\section{Residence times of slurry under a still coupon}

Slurry dragged through the gap between a stationary wafer and a moving pad leaves with a spread of ages, because its layers move at different speeds. For a path of length $L$ and a pad speed $U$, the ages in the outflow have the density $2t_0^2/t^3$ for $t>t_0=L/U$. The problems below derive this density, its mean and its diverging variance, and then apply them to a coupon on a rotating pad.

\subsection*{Conventions and premises}

\begin{itemize}
\item The coordinate $y$ runs from the wafer surface, $y=0$, to the pad surface, $y=h$. The scaled height is $\eta=y/h$.
\item The coordinate $x$ runs along the pad velocity, from the leading edge of the wafer, $x=0$, to the trailing edge, $x=L$.
\item The age of a fluid element is the time since it crossed the leading edge. Its exit age is its age at the trailing edge.
\item The slurry is an incompressible Newtonian fluid of constant viscosity $\mu$ in steady creeping flow, so inertia is left out.
\item Wafer and pad are smooth, parallel planes without slip. The pressure under the wafer is uniform, and the velocity profile of Problem 1 holds from edge to edge.
\item Nothing mixes or diffuses, neither across the film nor along it. Every element keeps its height $y$.
\end{itemize}

\subsection*{Problem 1: How fast does each layer move?}

The pad moves at speed $U$ in the $x$ direction and the wafer stands still. Find the velocity $u(y)$ and the volume flow $q$ per unit width.

\textbf{Solution.} In creeping flow between parallel planes the viscous force balances the pressure gradient, which is zero here:
\begin{equation}
\mu\,\frac{d^2u}{dy^2}=\frac{dp}{dx}=0 .
\end{equation}
The velocity is therefore linear in $y$. The conditions $u(0)=0$ and $u(h)=U$ fix both constants:
\begin{equation}
u(y)=U\,\frac{y}{h}=U\eta .
\label{eq:profile}
\end{equation}
Integration over the gap gives the flow per unit width,
\begin{equation}
q=\int_0^h u\,dy=\frac{Uh}{2}.
\label{eq:flow}
\end{equation}
This flow does not depend on $x$, so a uniform gap and a uniform pressure are consistent with conservation of volume.

\subsection*{Problem 2: What ages does the outflow contain?}

Collect the slurry that crosses the trailing edge during a short time. Find the fraction $F(t)$ of this volume with exit age below $t$, and the density $E(t)=dF/dt$.

\textbf{Solution.} A layer at scaled height $\eta$ covers the length $L$ at speed $U\eta$, so its exit age is
\begin{equation}
t=\frac{L}{U\eta}=\frac{t_0}{\eta},\qquad t_0=\frac{L}{U}.
\label{eq:age}
\end{equation}
The youngest fluid leaves next to the pad with age $t_0$. The age grows without bound towards the wafer.

The collected volume has to be weighted by flux. In equal times, a fast layer delivers more volume than a slow layer of the same thickness. The share of the layer between $\eta$ and $\eta+d\eta$ is
\begin{equation}
\frac{u\,h\,d\eta}{q}=2\eta\,d\eta .
\label{eq:weight}
\end{equation}
Exit ages below $t$ belong to layers with $\eta>t_0/t$. For $t>t_0$ this gives
\begin{equation}
F(t)=\int_{t_0/t}^{1}2\eta\,d\eta=1-\left(\frac{t_0}{t}\right)^2 ,
\label{eq:F}
\end{equation}
and $F(t)=0$ for $t<t_0$. Differentiation yields the exit-age density
\begin{equation}
E(t)=\frac{2t_0^2}{t^3}\quad (t>t_0),\qquad E(t)=0\quad (t<t_0).
\label{eq:E}
\end{equation}
Since $F$ tends to 1 for large $t$, the density is normalised. Setting $F=1/2$ gives the median exit age $\sqrt2\,t_0$.

\subsection*{Problem 3: What is the mean exit age?}

Find the mean of $E(t)$. Confirm it from the volume of the film, and show what happens if the flux weight is forgotten.

\textbf{Solution.} First integrate up to a finite age $T>t_0$:
\begin{equation}
M(T)=\int_{t_0}^{T}t\,E(t)\,dt=2t_0\left(1-\frac{t_0}{T}\right).
\label{eq:M}
\end{equation}
The limit $T\to\infty$ exists and is the mean,
\begin{equation}
\bar t=2t_0=\frac{2L}{U}.
\label{eq:mean}
\end{equation}

The film holds the volume $hL$ per unit width, and the flow is $q=Uh/2$. Their ratio is
\begin{equation}
\frac{hL}{q}=\frac{2L}{U},
\end{equation}
in agreement with the mean exit age.

Now give all layers of equal thickness the same weight $d\eta$. Leave out the layers below $\eta=\delta$ and integrate the exit age over the rest:
\begin{equation}
\int_\delta^1\frac{t_0}{\eta}\,d\eta=t_0\ln\frac1\delta .
\end{equation}
This grows without bound as $\delta\to0$. With the weight $2\eta\,d\eta$ the factor $\eta$ cancels the $1/\eta$ in the age, and the mean is finite. A mean exit age of the outflow thus requires the flux weight.

\subsection*{Problem 4: Why is there no finite variance?}

Let $V(T)$ be the part of the variance about $\bar t=2t_0$ that comes from exit ages up to $T$. Find $V(T)$ and its behaviour for large $T$.

\textbf{Solution.} Expand the square and integrate term by term:
\begin{align}
V(T)&=\int_{t_0}^{T}(t-2t_0)^2\,\frac{2t_0^2}{t^3}\,dt \notag\\
&=2t_0^2\ln\frac{T}{t_0}-8t_0^2\left(1-\frac{t_0}{T}\right)+4t_0^2\left(1-\frac{t_0^2}{T^2}\right).
\end{align}
The last two terms combine into a square:
\begin{equation}
V(T)=t_0^2\left[2\ln\frac{T}{t_0}-4\left(1-\frac{t_0}{T}\right)^2\right].
\label{eq:V}
\end{equation}
At $T=t_0$ the expression vanishes, as it must. For $T\to\infty$ the square tends to 1 and the logarithm grows without bound. The variance diverges logarithmically.

The source of the logarithm is the second moment. Its integrand is $t^2E(t)=2t_0^2/t$, so each tenfold range of ages beyond $t_0$ contributes the same amount:
\begin{equation}
\int_T^{10T}t^2E(t)\,dt=2t_0^2\ln10 .
\end{equation}
By \eqref{eq:age}, these ranges correspond to ever thinner layers next to the wafer. A standard deviation of exit ages therefore needs a stated upper age $T$. Below, the spread up to $T$ is $S(T)=\sqrt{V(T)}$.

\subsection*{Problem 5: How does old slurry wash out?}

At time $t=0$ the slurry entering at the leading edge changes from A to B over the full height of the film. Until then the film contained A alone.

\begin{enumerate}
\item Find the fraction of A in the outflow at time $t$.
\item Find the fraction $G(t)$ of the film volume that is still A.
\item Give every fluid element a clock. At $t=0$ the clocks of all elements under the wafer are set to zero, and later elements start their clocks on entry. Find the mean clock reading $A(T)$ in the film at time $T>t_0$.
\end{enumerate}

\textbf{Solution.} \emph{Part 1.} Fluid leaving at time $t$ is A if it entered before $t=0$, which means that its exit age exceeds $t$. For $t>t_0$ the fraction of A in the outflow is
\begin{equation}
1-F(t)=\left(\frac{t_0}{t}\right)^2 .
\label{eq:out}
\end{equation}
It falls to a chosen value $\varepsilon<1$ at the time $t_0/\sqrt\varepsilon$.

\emph{Part 2.} In the layer at $\eta$, the front between B and A has reached $x=U\eta t$. The part of the layer still filled with A is $1-\eta t/t_0$, as long as this is positive. For $t\le t_0$ all layers contain some A, and
\begin{equation}
G(t)=\int_0^1\left(1-\frac{\eta t}{t_0}\right)d\eta=1-\frac{t}{2t_0}.
\end{equation}
For $t\ge t_0$ the layers above $\eta=t_0/t$ are clear of A, and
\begin{equation}
G(t)=\int_0^{t_0/t}\left(1-\frac{\eta t}{t_0}\right)d\eta=\frac{t_0}{2t}.
\label{eq:G}
\end{equation}
The film reaches a remaining fraction $\varepsilon\le1/2$ at the time $t_0/(2\varepsilon)$.

The two results satisfy the volume balance of A. The film loses A at the rate at which the outflow carries it away, so that for $t>t_0$
\begin{equation}
\frac{dG}{dt}=-\frac{q}{hL}\left(\frac{t_0}{t}\right)^2=-\frac{t_0}{2t^2},
\end{equation}
which is the derivative of \eqref{eq:G}. The fraction of A in the film, divided by that in the outflow, is $t/(2t_0)$. After $t=2t_0$ the outflow is therefore cleaner than the film it comes from.

\emph{Part 3.} At time $T$, a clock reads more than $t<T$ if its element lies ahead of the point $x=U\eta t$. The volume fraction of such elements is $G(t)$. The mean of a non-negative quantity is the integral of the fraction above each value, so
\begin{equation}
A(T)=\int_0^T G(t)\,dt=t_0\left(\frac34+\frac12\ln\frac{T}{t_0}\right).
\label{eq:A}
\end{equation}
The first term comes from $t<t_0$ and the logarithm from $t>t_0$. The mean clock reading grows without bound, although the mean exit age is finite. The slow layers next to the wafer fill volume but contribute little flux.

\subsection*{Problem 6: What changes on a rotating pad?}

The pad now turns at angular speed $\Omega$ about its axis, and $r$ is the distance from this axis. A square coupon of side $a$ is held still, with its centre at $r=R$ and $R>a/2$. Two of its edges are parallel to the line from the axis to the centre. Find the exit-age density for a narrow ring of slurry at radius $r$, and the value of $t_0$ there.

\textbf{Solution.} Try a purely azimuthal velocity that vanishes at the coupon and matches the pad:
\begin{equation}
u_\theta=\Omega r\,\frac{y}{h}=\Omega r\eta .
\end{equation}
With uniform pressure, the azimuthal equation of creeping flow is
\begin{equation}
\frac{\partial^2u_\theta}{\partial r^2}+\frac1r\frac{\partial u_\theta}{\partial r}-\frac{u_\theta}{r^2}+\frac{\partial^2u_\theta}{\partial y^2}=0 .
\end{equation}
The first and last terms vanish and the middle two cancel, so the trial velocity is a solution. As before, it is taken to hold up to the coupon edges.

Each element moves on a circle about the pad axis with angular speed $\Omega\eta$. If the path under the coupon spans the angle $\Theta(r)$, its exit age is $\Theta/(\Omega\eta)$. Within a ring of width $dr$, the flux through a layer is $\Omega r\eta h\,d\eta\,dr$, and its share is again $2\eta\,d\eta$. The density \eqref{eq:E} therefore holds in each ring with
\begin{equation}
t_0(r)=\frac{\Theta(r)}{\Omega}.
\label{eq:t0r}
\end{equation}
This is $L/U$ with the arc length $L=r\Theta$ and the local pad speed $U=\Omega r$.

For the angle, put the pad axis at the origin and the coupon centre at $(0,R)$. The leading and trailing edges lie at a distance $a/2$ on either side of the line through the centre. A circle of radius $r$ crosses them at angles $\pm\arcsin(a/2r)$ from this line, so
\begin{equation}
\Theta(r)=2\arcsin\frac{a}{2r}.
\label{eq:theta}
\end{equation}
This requires that the arc stays under the coupon between the two crossings. Its lowest points are the crossings, at height $\sqrt{r^2-a^2/4}$, and its highest point is at height $r$. Both must lie between $R-a/2$ and $R+a/2$, which gives
\begin{equation}
\sqrt{\left(R-\frac a2\right)^2+\frac{a^2}{4}}\;\le\; r\;\le\; R+\frac a2 .
\label{eq:range}
\end{equation}
The ring through the centre, $r=R$, satisfies both conditions because $R>a/2$.

\subsection*{Problem 7: A coupon of side 20 mm on a rotating pad}

A square coupon of side 20 mm is held still with its centre 150 mm from the pad axis. The pad turns at 6 rad/s. For the ring through the coupon centre, find the shortest, median and mean exit ages, the washout times for a remaining fraction of 0.01, and the values of $M$, $S$ and $A$ for $T$ = 1 s, 10 s and 100 s. Compare $t_0$ at the two limits of \eqref{eq:range}.

\textbf{Solution.} Equation \eqref{eq:theta} gives an angle of 0.1334 rad. The arc under the coupon is 20.015 mm long, and the pad speed there is 0.900 m/s. The exit ages follow from \eqref{eq:t0r} and the results of Problems 2 and 3:

\begin{itemize}
\item shortest exit age $t_0$: 22.2 ms;
\item median exit age $\sqrt2\,t_0$: 31.5 ms;
\item mean exit age $2t_0$: 44.5 ms.
\end{itemize}

The film thickness cancels from all three. It sets the flow $q$, but not the ages.

At the inner limit of \eqref{eq:range}, $r$ = 140.4 mm and $t_0$ = 23.8 ms. At the outer limit, $r$ = 160.0 mm and $t_0$ = 20.8 ms. Slurry passes the inner ring more slowly because the angle $\Theta$ is larger there, while $\Omega$ is the same.

After a change of slurry at the leading edge, the old slurry falls to a fraction of 0.01 in the outflow after 0.222 s. The film itself reaches this fraction after 1.11 s, which is 5 times as long. Within this model, a clean outflow does not prove that the film under the coupon has been replaced.

The quantities that depend on the upper time $T$ are, from \eqref{eq:M}, \eqref{eq:V} and \eqref{eq:A}:

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (s) & $M(T)$ (ms) & $S(T)$ (ms) & $A(T)$ (ms)\\
\hline
1 & 43.49 & 43.3 & 59.0\\
10 & 44.38 & 63.8 & 84.6\\
100 & 44.47 & 79.6 & 110\\
\hline
\end{tabular}
\end{center}

The column $M(T)$ approaches the mean exit age $2t_0$. The spread $S(T)$ and the mean clock reading $A(T)$ keep rising, and by \eqref{eq:V} and \eqref{eq:A} neither has a finite limit. For this coupon the outflow has a definite mean exit age, whereas a standard deviation has a value only together with the upper age $T$ up to which it was taken.

The upper time $T$ runs on a logarithmic axis from just above $t_0$ to 100 s in the plot of $M$, $S$ and $A$, for the ring through the centre of the coupon of side 20 mm, with $R$ = 150 mm and $\Omega$ = 6 rad/s held fixed. The curve of $M$ levels off at the horizontal line $2t_0$, while $S$ keeps climbing and $A$ rises along a straight line.

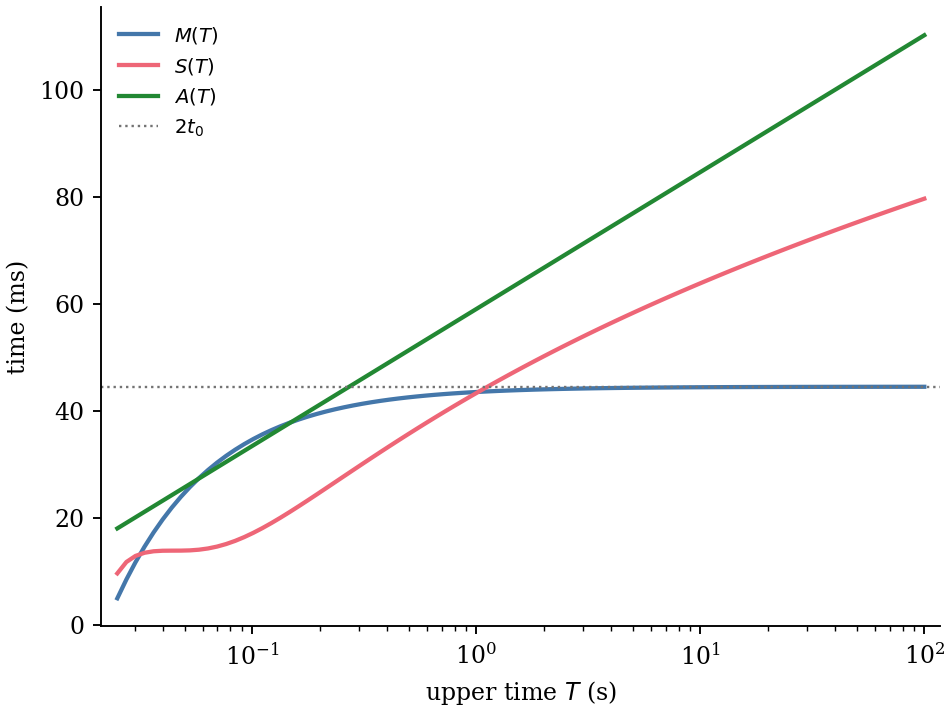

